\section*{Critical scan speed for film pulling at a receding contact line}

\subsection*{1. Premises and conventions}

A wafer slides at speed $V>0$ under an immersion liquid held by a fixed hood. At the trailing edge the contact line recedes relative to the wafer.

\begin{itemize}
\item The liquid near the line is a wedge of angle $\theta$, measured through the liquid, in radians. The line is straight and normal to the scan.
\item Newtonian liquid, viscosity $\eta$, surface tension $\gamma$. Inertia, gravity and gas drag are omitted.
\item Dissipation is counted between an inner cutoff $l$ and an outer cutoff $L$. Write $\Lambda=\ln(L/l)$.
\item $\theta_r$ is the static receding angle, independent of $V$. At dynamic angle $\theta<\theta_r$ the capillary power per length of line is $\gamma V(\cos\theta-\cos\theta_r)$, and all of it is dissipated in the wedge.
\end{itemize}

\subsection*{2. Dimensional analysis}

The quantities $V_c,\gamma,\eta,L,l$ span mass, length and time. Five quantities and three dimensions leave two groups; $\theta_r$ is a third:
\begin{equation}
\mathrm{Ca}_c\equiv\frac{\eta V_c}{\gamma}=\Phi\!\left(\theta_r,\frac{L}{l}\right).
\end{equation}
Hence $V_c\propto\gamma/\eta$ at fixed $\theta_r$ and $L/l$, for every value of $\gamma$ and $\eta$ within the premises. The model must supply $\Phi$.

\subsection*{3. Small angles: the cubic law}

Work in the frame of the line. The wafer moves toward the dry side at speed $V$; count the liquid velocity $u$ positive in that direction. Local thickness is $h=\theta x$. No slip at $z=0$, no shear at $z=h$ and zero net flux give
\begin{equation}
u=V\left(1-\frac{3z}{h}+\frac{3z^2}{2h^2}\right),\qquad
\int_0^h\eta\left(\frac{\partial u}{\partial z}\right)^2dz=\frac{3\eta V^2}{h}.
\end{equation}
Integrating over $l<x<L$ gives the dissipation $3\eta V^2\Lambda/\theta$. For small angles $\cos\theta-\cos\theta_r\simeq(\theta_r^2-\theta^2)/2$. The power balance gives the speed $U(\theta)$ at which a wedge of angle $\theta$ recedes over the wafer:
\begin{equation}
U(\theta)=\frac{\gamma}{6\eta\Lambda}\,\theta(\theta_r^2-\theta^2).
\label{eq:U}
\end{equation}
$U$ vanishes at $\theta=0$ and $\theta=\theta_r$ and is concave between them. Its maximum follows from $\theta_r^2-3\theta^2=0$:
\begin{equation}
\boxed{\;\theta_c=\frac{\theta_r}{\sqrt3},\qquad
V_c=\frac{\gamma\,\theta_r^3}{9\sqrt3\,\eta\ln(L/l)}\;}
\label{eq:Vc}
\end{equation}
A steady line needs $U(\theta)=V$, which has no solution for $V>V_c$.

Add the premise $d\theta/dt=\kappa\,(U(\theta)-V)$ with constant $\kappa>0$: a line carried along by the wafer stretches the wedge and lowers its angle. For $V<V_c$ the root with $\theta>\theta_c$ is stable, since $dU/d\theta<0$ there; the root below $\theta_c$ is unstable. For $V>V_c$ the angle falls at a rate of at least $\kappa(V-V_c)$ and reaches zero in finite time. The wafer then pulls a film.

\subsection*{4. Regimes of scan speed}

Let $v=V/V_c$ and $t=\theta/\theta_r$. Equation \eqref{eq:U} becomes $v=\tfrac{3\sqrt3}{2}\,t(1-t^2)$. Its stable root is
\begin{equation}
t=\frac{2}{\sqrt3}\cos\!\left[\tfrac13\arccos(-v)\right],\qquad 0\le v\le1.
\label{eq:root}
\end{equation}

\textbf{Slow scan.} Put $t=1-a$. Then $2a-3a^2+a^3=2v/(3\sqrt3)$, and iteration gives
\begin{equation}
t=1-\frac{v}{3\sqrt3}-\frac{v^2}{18}+O(v^3).
\end{equation}

\textbf{Near threshold.} Put $t=1/\sqrt3+b$. Then $1-v=\tfrac92b^2+\tfrac{3\sqrt3}{2}b^3$, and
\begin{equation}
t=\frac1{\sqrt3}+\frac{\sqrt2}{3}\sqrt{1-v}-\frac{1-v}{9\sqrt3}+O\!\left((1-v)^{3/2}\right).
\end{equation}
The slope $dt/dv$ diverges at $v=1$.

\textbf{Crossover.} Equate the linear law $1-v/(3\sqrt3)$ with the square-root law $1/\sqrt3+\tfrac{\sqrt2}{3}\sqrt{1-v}$. Their difference is convex in $v$, negative at $v=0$ and positive at $v=1$, so they cross once, at $v=$ 0.546.

\subsection*{5. Regimes of receding angle}

\textbf{Stokes flow at finite angle.} Use polar coordinates $(r,\varphi)$ with the wafer at $\varphi=0$ and the free surface at $\varphi=\theta$. Write $u_r=-Vf'(\varphi)$ and $u_\varphi=Vf(\varphi)$, which satisfies continuity. Stokes flow requires $f''''+2f''+f=0$. The boundary conditions are $f(0)=0$, $f'(0)=1$, $f(\theta)=0$ and $f''(\theta)=0$. The solution is
\begin{equation}
f=\frac{\theta\sin\varphi-\varphi\sin\theta\cos(\theta-\varphi)}{\theta-\sin\theta\cos\theta}.
\end{equation}
The wall drags the liquid with stress $-\eta Vf''(0)/r$. The free surface transmits no power. Stresses scale as $1/r$ and velocities do not depend on $r$, so the powers through the arcs $r=l$ and $r=L$ cancel. The dissipation is therefore the wall power,
\begin{equation}
\frac{2\sin^2\theta}{\theta-\sin\theta\cos\theta}\;\eta V^2\Lambda .
\end{equation}
The power balance now reads
\begin{equation}
\Lambda\,\mathrm{Ca}=F(\theta,\theta_r)=(\cos\theta-\cos\theta_r)\,g(\theta),\qquad
g=\frac{\theta-\sin\theta\cos\theta}{2\sin^2\theta},
\label{eq:F}
\end{equation}
and $\Lambda\,\mathrm{Ca}_c$ is the maximum of $F$ over $0<\theta<\theta_r$.

\textbf{Small $\theta_r$.} Expand $g=\tfrac{\theta}{3}\left(1+\tfrac{2}{15}\theta^2+\dots\right)$ and
$\cos\theta-\cos\theta_r=\tfrac12(\theta_r^2-\theta^2)\left[1-\tfrac1{12}(\theta_r^2+\theta^2)+\dots\right]$. With $t=\theta/\theta_r$,
\begin{equation}
F=\frac{\theta_r^3}{6}\,t(1-t^2)\left[1+\theta_r^2\left(\frac{t^2}{20}-\frac1{12}\right)+O(\theta_r^4)\right].
\end{equation}
At a maximum the first-order change is the perturbation taken at the unperturbed point $t^2=1/3$. The bracket there is $1-\theta_r^2/15$. Setting $\partial F/\partial t=0$ to first order gives the shift of the angle:
\begin{equation}
\mathrm{Ca}_c=\frac{\theta_r^3}{9\sqrt3\,\Lambda}\left(1-\frac{\theta_r^2}{15}+O(\theta_r^4)\right),\qquad
\theta_c=\frac{\theta_r}{\sqrt3}\left(1+\frac{\theta_r^2}{90}+O(\theta_r^4)\right).
\label{eq:corr}
\end{equation}
The leading correction to $\mathrm{Ca}_c$ reaches one tenth at $\theta_r=$ 70.2$^\circ$.

\textbf{Large $\theta_r$.} At $\theta_r=\pi$ the balance reduces to $F=(\theta-\sin\theta\cos\theta)/[2(1-\cos\theta)]$. Its derivative has the sign of
\begin{equation}
p(\theta)=2\sin\theta-\sin\theta\cos\theta-\theta .
\end{equation}
Since $p(0)=0$, $p(\pi)=-\pi$ and $p'=2\cos\theta(1-\cos\theta)$, $p$ rises up to $\pi/2$ and falls afterwards. It has one zero $\theta_\pi$ in $(0,\pi)$, at 123$^\circ$. Inserting $p(\theta_\pi)=0$ gives $F=\sin\theta_\pi$ and $g=\tan(\theta_\pi/2)$. For $\delta=\pi-\theta_r\ll1$ the drive loses $1-\cos\delta\simeq\delta^2/2$, so
\begin{equation}
\Lambda\,\mathrm{Ca}_c=\sin\theta_\pi-\frac{\delta^2}{2}\tan\frac{\theta_\pi}{2}+O(\delta^4),
\qquad \sin\theta_\pi=\text{0.843} .
\end{equation}
The cubic growth ends in a finite plateau.

How far does the cubic law hold as the receding angle grows? The plot shows $\Lambda\,\mathrm{Ca}_c$ against $\theta_r$ from the maximum of $F$, from the cubic law and from the cubic law with the factor $1-\theta_r^2/15$; in this scaled form no liquid or cutoff has to be fixed. The cubic law climbs away above the maximum of $F$, which levels off at $\sin\theta_\pi$, while the corrected law stays close to it up to much larger angles before falling below.

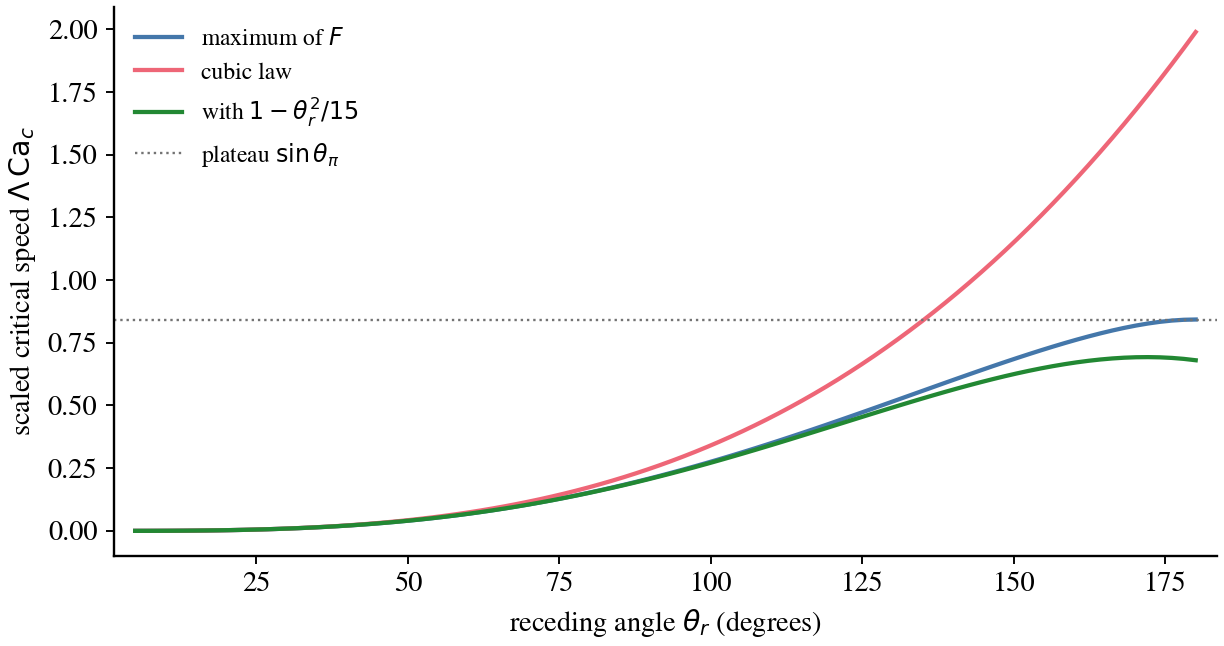

\textbf{Crossover.} The cubic law meets the plateau at $\theta_r=(9\sqrt3\sin\theta_\pi)^{1/3}$, which is 135$^\circ$.

Values of $\Lambda\,\mathrm{Ca}_c$:

\begin{center}
\begin{tabular}{cccc}
$\theta_r$ & cubic law & with $1-\theta_r^2/15$ & maximum of $F$\\ \hline
15$^\circ$ & 0.001151 & 0.001146 & 0.001146\\
45$^\circ$ & 0.03108 & 0.02980 & 0.02982\\
90$^\circ$ & 0.2486 & 0.2077 & 0.2097\\
135$^\circ$ & 0.8391 & 0.5286 & 0.5589
\end{tabular}
\end{center}

\subsection*{6. Regimes of the cutoff ratio}

From \eqref{eq:Vc}, $\partial\ln V_c/\partial\ln L=-1/\Lambda$.

\textbf{Large $L/l$.} Multiplying the ratio by a fixed factor $k$ replaces $\Lambda$ by $\Lambda+\ln k$:
\begin{equation}
V_c\;\to\;V_c\left(1-\frac{\ln k}{\Lambda}+O(\Lambda^{-2})\right).
\end{equation}

\textbf{$L/l$ near 1.} With $L/l=1+s$,
\begin{equation}
\frac1\Lambda=\frac1s\left(1+\frac s2+O(s^2)\right).
\end{equation}
$V_c$ diverges because the dissipating zone vanishes.

\textbf{Crossover.} At $L=e\,l$ the logarithmic slope is $-1$. Below this ratio $V_c$ responds more than proportionally to $L$, above it less.

\subsection*{7. Regimes of viscosity and tension}

Within the premises $V_c\propto\gamma/\eta$ has no crossover. Low viscosity endangers the premise of negligible inertia. In the thin wedge, inertia scales as $\rho V^2/x$ and viscous force as $\eta V/h^2$, with $\rho$ the density. Their ratio at $x=L$, $\theta=\theta_c$, $V=V_c$ is
\begin{equation}
\mathrm{Re}_L=\frac{\rho V_c\theta_r^2L}{3\eta}=\frac{\rho\gamma L\,\theta_r^5}{27\sqrt3\,\eta^2\Lambda}.
\end{equation}
The viscous regime is $\mathrm{Re}_L\ll1$. The scale crossover $\mathrm{Re}_L=1$ lies at
\begin{equation}
\eta_i=\left(\frac{\rho\gamma L\,\theta_r^5}{27\sqrt3\,\Lambda}\right)^{1/2}.
\end{equation}

\subsection*{8. Numbers: warm immersion water, modelled}

The receding angle on the resist is 45$^\circ$, or 0.785 rad. The liquid is a model of water at 35 $^\circ$C with assumed $\eta=$ 0.0007 Pa\,s, $\gamma=$ 0.070 N/m and $\rho=$ 1000 kg/m$^3$. Assumed cutoffs are $l=$ 1 nm and $L=$ 1000 nm, so $\Lambda=$ 6.91. A cooler reference state has assumed $\eta_0=$ 0.0010 Pa\,s and $\gamma_0=$ 0.072 N/m, with the same angle and cutoffs. All results below belong to this model.

\begin{itemize}
\item Cubic law, warm: $V_c=$ 0.450 m/s, $\mathrm{Ca}_c=$ 0.00450, $\theta_c=$ 26.0$^\circ$.
\item Finite-angle balance \eqref{eq:F}, warm: $V_c=$ 0.432 m/s. The cubic law is higher by 4.2 percent.
\item Cubic law, reference: $V_c=$ 0.324 m/s.
\item Warming multiplies $V_c$ by $(\gamma/\gamma_0)(\eta_0/\eta)=$ 1.39. Viscosity alone contributes the factor 1.43; the lower tension takes part of it back.
\item In the cubic law this gain is cancelled if $\theta_r$ drops to 40.3$^\circ$.
\item Doubling $L$ multiplies $V_c$ by 0.909.
\item Inertia: $\mathrm{Re}_L=$ 0.13 and $\eta_i=$ 2.5 × 10⁻⁴ Pa\,s, below the assumed $\eta$.
\end{itemize}

Take a scan speed of 0.35 m/s. It exceeds the reference threshold, so the cooler liquid leaves a film. It lies below both warm values, so the warm line is steady; by \eqref{eq:root} its dynamic angle is 35.4$^\circ$.